Logarithmic depth of the amorphous layer left by cyclic etching

PROBLEM 1. Ions land independently and uniformly on a wide, flat crystal. In the plane at depth z below the surface, one ion turns a mean area σ(z) = s exp(−z/L) amorphous. Here s is the area at the surface and L the decay length. Amorphous material stays amorphous. The surface is held in place for now. What fraction c of the plane is still crystalline after a dose of Φ ions per unit area?

SOLUTION

Lecturer: Take a surface of area S. It receives n = ΦS ions. What is the chance that one ion misses a chosen point of the plane?

Student: 1 − σ/S, which is 1 − σΦ/n. But then why not add up the areas and write c = 1 − σΦ?

Lecturer: Because that sum counts an area twice when two ions hit it, and it makes c negative once σΦ exceeds 1. The point stays crystalline if all n ions miss it. The ions are independent, so the chances multiply:

c = (1 − σΦ/n)ⁿ → exp(−σΦ) as S, and with it n, grows without bound.

The exponent σΦ is the mean number of hits on the point. Call it H. Then c = exp(−H), and the amorphous fraction is a = 1 − exp(−H).

PROBLEM 2. Now etch in cycles. At the start of each ion step the modified layer leaves and the surface recedes by h > 0. The whole dose F of that cycle then strikes the bared surface. Depth z is measured from the surface as it stands at the end of the dose. The crystal is undamaged at first and deep enough to be treated as endless. Damage changes neither its density nor s and L. Find H(z) after N cycles and in the limit of many cycles.

SOLUTION

Student: Each cycle brings fresh ions. Why doesn't the damage pile up forever?

Lecturer: Follow one piece of material that now lies at depth z. How deep was it during the previous dose?

Student: At z + h, since the surface has receded by h since then. And k cycles ago it was at z + kh.

Lecturer: So the dose of k cycles ago contributes sF exp(−(z + kh)/L) hits. Hits from successive doses add in the exponent, because the chances of escape multiply:

H_N(z) = sF exp(−z/L) [1 + exp(−h/L) + … + exp(−(N−1)h/L)]
       = sF exp(−z/L) [1 − exp(−Nh/L)] / [1 − exp(−h/L)].

For N → ∞ the term exp(−Nh/L) vanishes, and

H(z) = A exp(−z/L), with A = sF / [1 − exp(−h/L)].

Student: So the material does collect hits in every cycle, but what I find at a fixed depth settles down.

Lecturer: Yes. The older doses struck when this material lay deeper, and their contributions form a convergent geometric series.

PROBLEM 3. In this steady state, at what depth d is half of the material amorphous, and when is there such a depth?

SOLUTION

Student: Half amorphous means exp(−H) = 1/2, so H(d) = ln 2. Then A exp(−d/L) = ln 2, and

d = L ln(A/ln 2) = L ln{ sF / [ln 2 · (1 − exp(−h/L))] }.

But the logarithm can be negative. Is the layer then above the surface?

Lecturer: There is no material above the surface. H falls with depth, so its largest value is H(0) = A. That leaves three cases:

A > ln 2: the material is more than half amorphous from the surface down to d > 0.
A = ln 2: half is reached at the surface itself, and the layer has zero thickness.
A < ln 2: less than half is amorphous at every depth, and no half-amorphous layer exists.

In terms of dose, a layer of finite thickness requires F > F₀, where F₀ = ln 2 · [1 − exp(−h/L)]/s. The result then takes the short form d = L ln(F/F₀).

PROBLEM 4. How does d change if the surface recedes at another moment of the cycle? Treat (a) recession after the dose, with depth measured after the recession, and (b) recession in proportion to the dose received.

SOLUTION

Student: This is my main objection. You put the recession at the start because it suits the formula.

Lecturer: Then let us move it. In case (a) the material now at depth z was at z + h during the latest dose. The sum starts at k = 1 instead of k = 0, so H is multiplied by exp(−h/L). What does that do to the depth?

Student: It shifts it by −h. So d_a = d − h, provided that this is positive.

Lecturer: In case (b), the material lay at z + hφ/F when a dose φ was still to come. The sum becomes an integral over φ from 0 to ∞:

H(z) = s exp(−z/L) ∫ exp(−hφ/(FL)) dφ = sF (L/h) exp(−z/L).

Hence d_b = L ln[sFL/(h ln 2)], again provided that this is positive.

Student: And which of the three is deepest?

Lecturer: Write x = h/L. The three denominators are 1 − exp(−x), x and exp(x) − 1. For x > 0 they stand in rising order, so d > d_b > d − h. The timing moves the depth by at most h.

PROBLEM 5. A model Si(100) surface is etched in cycles with 70 eV Ar ions at room temperature. The dose is F = 5 × 10¹⁵ ions per cm² in each cycle, and the recession is h = 0.6 nm. Energy and temperature enter the model through s and L, for which we assume s = 0.5 nm² and L = 0.5 nm. Use the timing of Problem 2. Find the threshold dose and the steady depth d. Then find how d responds to s, L and F.

SOLUTION

Student: First h/L = 1.20, so 1 − exp(−h/L) = 0.699. The product sF is 25, which gives A = 35.8. The threshold is F₀ = 9.69 × 10¹³ ions per cm². The dose is above it, so there is a layer:

d = L ln(A/ln 2) = 1.97 nm.

Lecturer: And with the other timings?

Student: 1.70 nm if the surface recedes in proportion to the dose, and 1.37 nm if it recedes afterwards. How many cycles does it take to get to the steady value?

Lecturer: Put H_N(d_N) = ln 2. The depth after N cycles is

d_N = d + L ln[1 − exp(−Nh/L)].

This gives 1.79 nm after the first cycle and 1.96 nm after the third. The third value is short of the steady depth by 0.0139 nm.

Student: But you assumed s. Suppose it is really twice as large.

Lecturer: Then d grows by L ln 2 = 0.347 nm, because s stands inside the logarithm. The decay length acts differently. Differentiate at fixed s, F and h:

∂d/∂L = d/L + (h/L)/[exp(h/L) − 1] = 4.46.

Each small change of L thus changes d by 4.46 times as much.

Student: Can I thin the layer by cutting the dose?

Lecturer: Yes, if the smaller dose still gives the same recession h. To halve the depth, require L ln(F′/F₀) = d/2. Then F′ = F exp(−d/(2L)) = √(F F₀), which is 6.96 × 10¹⁴ ions per cm², or 0.139 of the original dose.

Student: One last objection. You speak of a layer, as if it had a sharp lower edge.

Lecturer: Calculate the edge. The amorphous fraction is a(z) = 1 − exp[−A exp(−z/L)]. Where is it nine tenths, and where one tenth?

Student: Nine tenths needs H = ln 10, so z = L ln(A/ln 10) = 1.37 nm. One tenth needs H = ln(10/9), so z = L ln[A/ln(10/9)] = 2.91 nm. The edge is 1.54 nm wide.

Lecturer: That width is L ln[ln 10/ln(10/9)]. The factor A has dropped out, so in this steady state a change of dose at fixed h and L moves the edge without changing its shape, as long as both depths lie below the surface. The depth d = 1.97 nm marks the half-amorphous plane inside that edge.

Changing the dose at fixed h and L moves the edge, as the plot of the steady-state fraction a(z) shows for F = 5 × 10¹⁵, F′ = 6.96 × 10¹⁴ and F₀ = 9.69 × 10¹³ ions per cm², with h = 0.6 nm, s = 0.5 nm² and L = 0.5 nm held fixed. From F to F′ the edge shifts towards the surface by 0.986 nm and keeps its shape. At F₀ the half-amorphous plane has reached the surface, and only the lower part of the edge is left in the crystal.

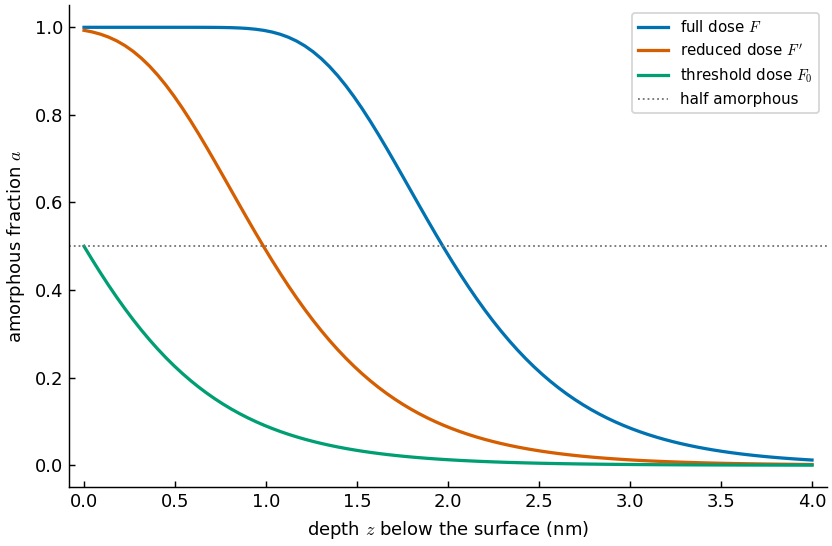

